# Choosing an anneal for a shallow doped layer

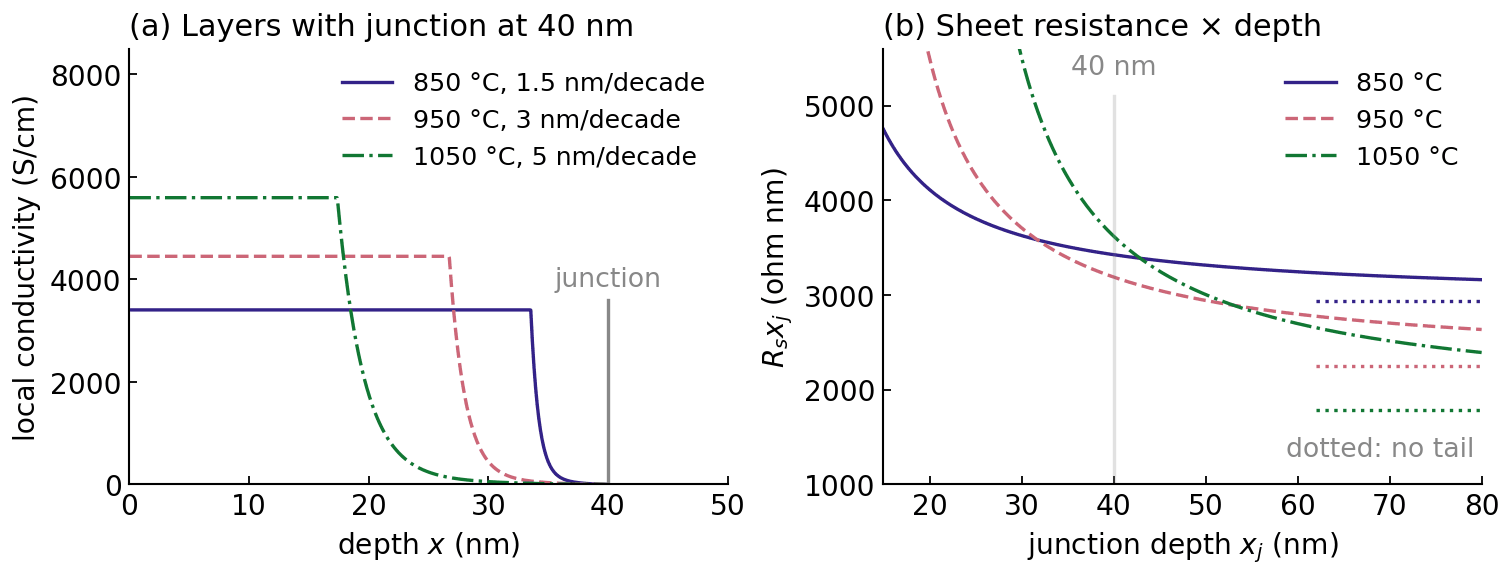

These are model layers with dopants much like phosphorus in silicon. Hotter annealing activates more dopant, but we assume it also smears the edge: each legend entry on the left pairs a temperature with a tail length.

Stay on the left, with the junction at 40 nm. Height times width of each flat part gives most of the sheet conductance. Blue: 3400 S/cm times 33.5 nm, about 11.4 mS. Salmon: 4450 times 26.7, about 11.9 mS. Now do green yourselves. The tallest plateau comes out last, and adding the tails keeps that order.

Now the right panel: sheet resistance $R_s$ times junction depth $x_j$. At any one depth, the lowest curve is the best layer. Follow that lower edge from left to right, and note the two depths where it changes colour. Before the first, choose 850 °C; between them, 950 °C; beyond the second, 1050 °C.

Why does the choice move? Each tail takes up a fixed number of nanometres, so blue's plateau stays about 7 nm wider than salmon's. In a shallow layer that is a large gain, so the sharper edge wins. In a deep one it is small, and higher conductivity wins. Pair the temperatures with other tail lengths, and those two depths will shift.

Run time: the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
